**Exercise.** In a zincblende crystal, donors and acceptors of equal density $N$ can pair on neighbouring sites. The figure shows an equilibrium model in which each dopant has at most one partner and unpaired dopants do not interact. A fraction $x$ of the donors is paired; $N_s$ is the density of sites per sublattice, $E_b$ the pair binding energy, $k$ Boltzmann's constant and $T$ the temperature.

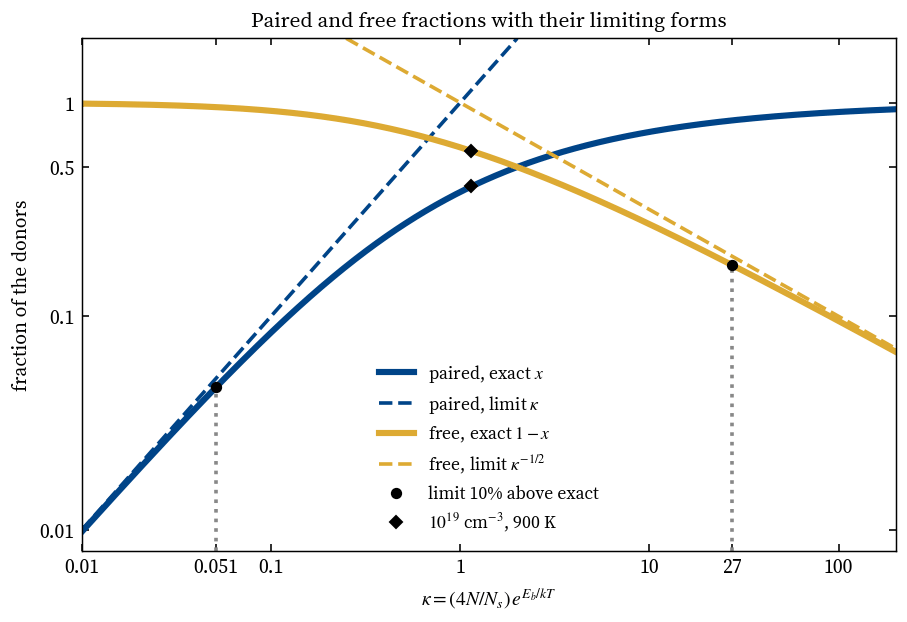

Keep the crystal marked by the diamonds at 900 K and change only $N$.

1. At which densities does a dashed formula reproduce its solid curve to within 10%?
2. Read the heights of the two black circles. Why does one formula tolerate a much larger minority fraction than the other?

**Solution.**

1. At fixed temperature, $\kappa\propto N$. The diamonds lie at $\kappa\approx1.15$ and represent $10^{19}\ \mathrm{cm^{-3}}$, so the dotted lines correspond to

$$N_{\rm low}\approx\frac{0.051}{1.15}\times10^{19}\approx4\times10^{17}\ \mathrm{cm^{-3}},$$

$$N_{\rm high}\approx\frac{27}{1.15}\times10^{19}\approx2\times10^{20}\ \mathrm{cm^{-3}}.$$

Below $N_{\rm low}$, use $x\simeq\kappa$ for the paired fraction. Above $N_{\rm high}$, use $1-x\simeq\kappa^{-1/2}$ for the free fraction. On the logarithmic axis, the diamonds stand almost midway between these limits; the vertical gaps to the dashed lines there show the cost of using either formula.

2. The circles lie at about 5% paired and 17% free. A pair forms from two free partners, so equilibrium requires $x/(1-x)^2=\kappa$. The ratios of limit to exact value are therefore

$$\frac{\kappa}{x}=\frac{1}{(1-x)^2},\qquad
\frac{\kappa^{-1/2}}{1-x}=\frac{1}{\sqrt{x}}.$$

With few pairs, the loss of free partners counts twice: 5% paired already gives a 10% error. With few free dopants, the square root halves the effect: 17% free gives $1/\sqrt{0.83}\approx1.10$.

These ranges test the shortcuts against the model's full law. Attraction among free ions, omitted here, would change the pairing itself.